# The widest terrace for step flow

**Student:** The terrace-width limit for step flow is supposed to be a sixth root of diffusion over supply. Dimensional analysis gives me $\sqrt{D/F}$. Which is wrong?

**Lecturer:** Your variables lack the site spacing $a$. With terrace width $L$, diffusion coefficient $D$ and supply $F$ in monolayers per unit time, there are two groups, $L/a$ and $D/(Fa^2)$. Dimensions leave their relation open, so we need a model. Measure lengths in units of $a$; then $D$ and $F$ are both rates, and $n$ counts adatoms per site.

Take straight, equally spaced steps with $L\gg1$, and one species diffusing isotropically at $n\ll1$. For metal-organic growth of GaP it is Ga, with precursor decomposition taken as complete and phosphorus as abundant. Dimers form irreversibly at the mean-field rate $sDn^2$ per site, with constant capture number $s$. We count nuclei on an island-free terrace, so capture by islands is omitted. In the frame of steps moving at speed $v$ toward $+x$, the steady state obeys

$$Dn''+vn'+F-\frac{n}{\tau}-2sDn^2=0,$$

with $n(0)=\ell n'(0)$ and $n(L)=-\ell n'(L)$. Here $\tau$ is the desorption lifetime, and the 2 counts the atoms in a dimer. The attachment length $\ell$ is $D$ divided by the attachment coefficient, taken equal on both sides of a step. Perfect sinks have $\ell=0$.

## The sixth root

**Student:** That is a lot of parameters for one power law.

**Lecturer:** Put $x=L\xi$ and $n=(FL^2/D)u$. With primes now meaning $d/d\xi$,

$$u''+Pu'+1-q^2u-2\lambda u^2=0,$$

with $u(0)=bu'(0)$ and $u(1)=-bu'(1)$. Four groups remain:

$$b=\frac{\ell}{L},\qquad q=\frac{L}{x_s},\qquad P=\frac{vL}{D},\qquad \lambda=\frac{sFL^4}{D},$$

where $x_s=\sqrt{D\tau}$. Let $R$ be the growth rate, equal to $F$ unless atoms desorb. The number of nuclei formed on an $L\times L$ area in one monolayer time $1/R$ is

$$N=\frac{L}{R}\int_0^L sDn^2\,dx=\frac{sFL^6}{120D}\,g,\qquad g=120\,\frac{F}{R}\int_0^1u^2\,d\xi .$$

Define the limiting width $L_c$ by $N=1$. When all four groups vanish, the profile is $u_0=\xi(1-\xi)/2$, its square integrates to $1/120$, and $g=1$. Hence

$$\boxed{L_c=L_0\equiv\left(\frac{120D}{sF}\right)^{1/6}}$$

Four powers of $L$ come from $n^2$ and two from the area.

**Student:** But one nucleus is an arbitrary threshold.

**Lecturer:** A threshold $N_*$ multiplies $L_0$ by $N_*^{1/6}$, so a tenfold change gives a factor 1.47. Likewise, doubling $L_0$ takes a 64-fold cut in $F$.

Now switch on each group alone. The condition is $L_c^6\,g=L_0^6$, so a small departure of $g$ from 1 shifts $L_c$ by the fraction $-(g-1)/6$.

## Slow attachment

**Student:** Start with the sinks. Why should a step take every atom at once?

**Lecturer:** If it hesitates, the profile rises to $u=u_0+b/2$. Since $u_0$ integrates to $1/12$,

$$g=1+10b+30b^2 .$$

For $b\ll1$ the linear term gives $L_c\simeq L_0-5\ell/3$. For $b\gg1$ write $g\simeq30b^2[1+1/(3b)]$, which gives

$$L_c\simeq L_a\left(1-\frac{L_a}{12\ell}\right),\qquad L_a=\left(\frac{4D}{sF\ell^2}\right)^{1/4}.$$

The profile is now nearly flat, with $n\propto L$, so $N\propto L^4$. The asymptotes $L_0$ and $L_a$ cross at $L_0=\sqrt{30}\,\ell$.

## Desorption

**Student:** On a hot surface atoms can also leave. Doesn't that simply lower $n$?

**Lecturer:** It also lengthens the monolayer time. The solution is

$$u=\frac1{q^2}\left[1-\frac{\cosh q(\xi-\frac12)}{\cosh(q/2)}\right].$$

With $t=\tanh(q/2)$, the fraction of the supply reaching the steps is $R/F=2u'(0)=2t/q$. Integrating $u^2$ then gives

$$g=\frac{60}{q^3t}\left[1-\frac{3t}{q}+\frac{1-t^2}{2}\right].$$

For $q\ll1$ this expands to $g\simeq1-5q^2/42$, so

$$L_c\simeq L_0\left(1+\frac{5L_0^2}{252\,x_s^2}\right).$$

For $q\gg1$, $t\to1$ and $g\simeq(60/q^3)(1-3/q)$, so

$$L_c\simeq L_d+x_s,\qquad L_d=\frac1{x_s}\left(\frac{2D}{sF}\right)^{1/3}.$$

Here $n$ saturates at $F\tau$; two powers of $L$ come from the area and one from the monolayer time. The asymptotes cross at $L_0=60^{1/3}x_s$.

## Step motion and dimer loss

**Student:** You are describing step flow with steps that stand still.

**Lecturer:** Then let them move. Mass conservation gives $v=FL$, so $P=FL^2/D$, and

$$u=\frac1P\left[\frac{1-e^{-P\xi}}{1-e^{-P}}-\xi\right].$$

For small $P$,

$$u\simeq u_0+\frac P6(1-2\xi)u_0-\frac{P^2}{6}u_0^2 .$$

The first-order term is odd about the terrace centre and $u_0$ is even, so $g$ has no term linear in $P$. To second order, $g\simeq1-2P^2/63$. The fractional shift of $L_c$ is $P_0^2/189$, where $P_0=120/(sL_0^4)$ is the value of $P$ at $L_0$.

For large $P$, $u\simeq(1-\xi-e^{-P\xi})/P$ and $g\simeq(40/P^2)[1-9/(2P)]$, so the crossover lies at $P=\sqrt{40}$. That branch is formal: $n=Pu$ becomes of order one, against our premise of dilute adatoms.

**Student:** And you computed nucleation from a profile that ignores nucleation. Isn't that circular?

**Lecturer:** It is the first term of a series. Put $u=u_0+\lambda u_1$, with $u_1''=2u_0^2$ and $u_1$ zero at both steps. Then

$$u_1=\frac{2\xi^6-6\xi^5+5\xi^4-\xi}{120},\qquad g\simeq1-\frac{11\lambda}{252}.$$

At $L_0$ we have $\lambda_0=120/L_0^2$, so the fractional shift is $55/(63L_0^2)$.

For large $\lambda$ the interior sits at $u_\infty=(2\lambda)^{-1/2}$. Multiplying the equation by $u'$ and integrating from a step to this plateau gives $u'(0)^2=4u_\infty/3$. Integrating the equation itself across the terrace gives $2\lambda\int_0^1u^2d\xi=1-2u'(0)$. Therefore

$$g\simeq\frac{60}{\lambda}\left[1-\frac{4}{\sqrt3}(2\lambda)^{-1/4}\right].$$

The crossover is at $\lambda=60$. Beyond it $N$ tends to $L^2/2$, every atom ending in a dimer, which for $L\gg1$ lies far above our threshold.

## Numbers for Ga on GaP(001)

**Student:** What does this give at 700 °C?

**Lecturer:** Take $D=\nu e^{-E/k_BT}$, so that $L_0$ has the apparent activation energy $E/6$. Assume $\nu$ = 10¹³ s⁻¹, $E$ = 1.0 eV, $s$ = 1, $F$ = 1 monolayer per second, $a$ = 0.4 nm and a step height $h$ = 0.3 nm. The results belong to this model, not to the measured material.

Then $D$ = 6.62 × 10⁷ s⁻¹ and $L_0$ = 44.7 sites, or 17.9 nm. Keeping $N<1$ requires a miscut above $\arctan[h/(aL_0)]$ = 0.96°.

At this width $P_0$ = 3.0 × 10⁻⁵, and the peak coverage $P_0/8$ is 3.8 × 10⁻⁶, consistent with dilute adatoms. Step motion shifts $L_c$ by the fraction 4.8 × 10⁻¹². Dimer loss, with $\lambda_0$ = 0.060, shifts it by 4.4 × 10⁻⁴.

For attachment and desorption, assume two values each and compare the root of $N=1$ with the corrected limiting formulas, at the same $F$:

| Assumed parameter | Regime | Root (sites) | Limiting formula (sites) |
|---|---|---|---|
| $\ell$ = 2 sites | small $b$ | 41.52 | 41.34 |
| $\ell$ = 100 sites | large $b$ | 12.63 | 12.62 |
| $\tau$ = 10⁻⁴ s | small $q$ | 44.94 | 44.94 |
| $\tau$ = 10⁻⁶ s | large $q$ | 71.90 | 70.77 |

Slow attachment narrows the allowed terrace. Desorption widens it, but in the last row the growth rate has fallen to 0.23 of the supply.

**Student:** So over what range of supply does the sixth root hold?

**Lecturer:** Solve the desorption and attachment crossover conditions for $F$:

$$F_\tau=\frac{D}{30\,s\,x_s^6},\qquad F_\ell=\frac{D}{225\,s\,\ell^6}.$$

With $L\gg1$ and $n\ll1$, and each effect taken alone, $L_c\propto F^{-1/3}$ well below $F_\tau$ and $L_c\propto F^{-1/4}$ well above $F_\ell$. The sixth root holds for $F_\tau\ll F\ll F_\ell$. For $\tau$ = 10⁻⁴ s and $\ell$ = 2 sites, the bounds are 7.6 × 10⁻⁶ and 4600 monolayers per second, and our assumed supply lies more than a factor of 100 inside each.

The plot below shows the root of $N=1$ against $F$ at 700 °C, for desorption alone with $\tau$ = 10⁻⁴ s and for slow attachment alone with $\ell$ = 2 sites; the two points on the line $L_0$ mark $F_\tau$ on the left and $F_\ell$ on the right. Well between them both curves stay close to the sixth root. Desorption lifts $L_c$ above $L_0$ at low supply, and slow attachment pulls it below at high supply, where the terrace shrinks to a few sites and our premise $L\gg1$ begins to fail.

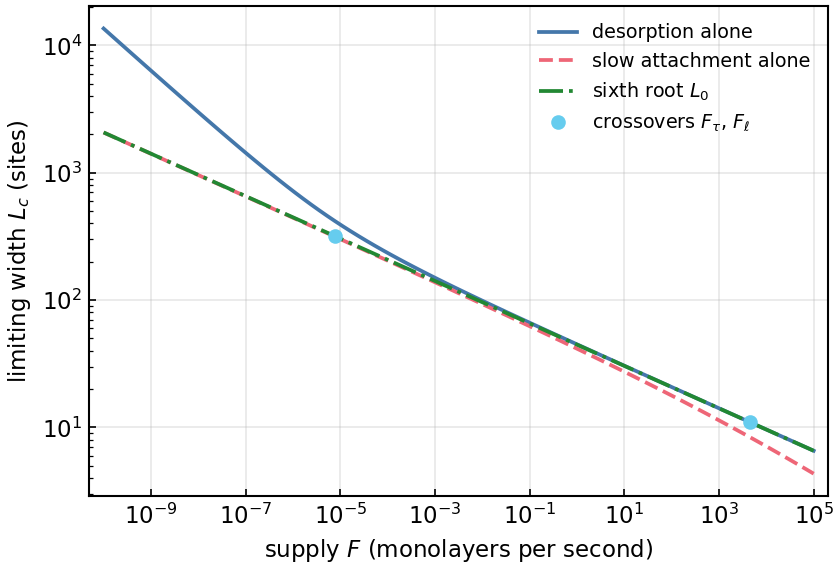

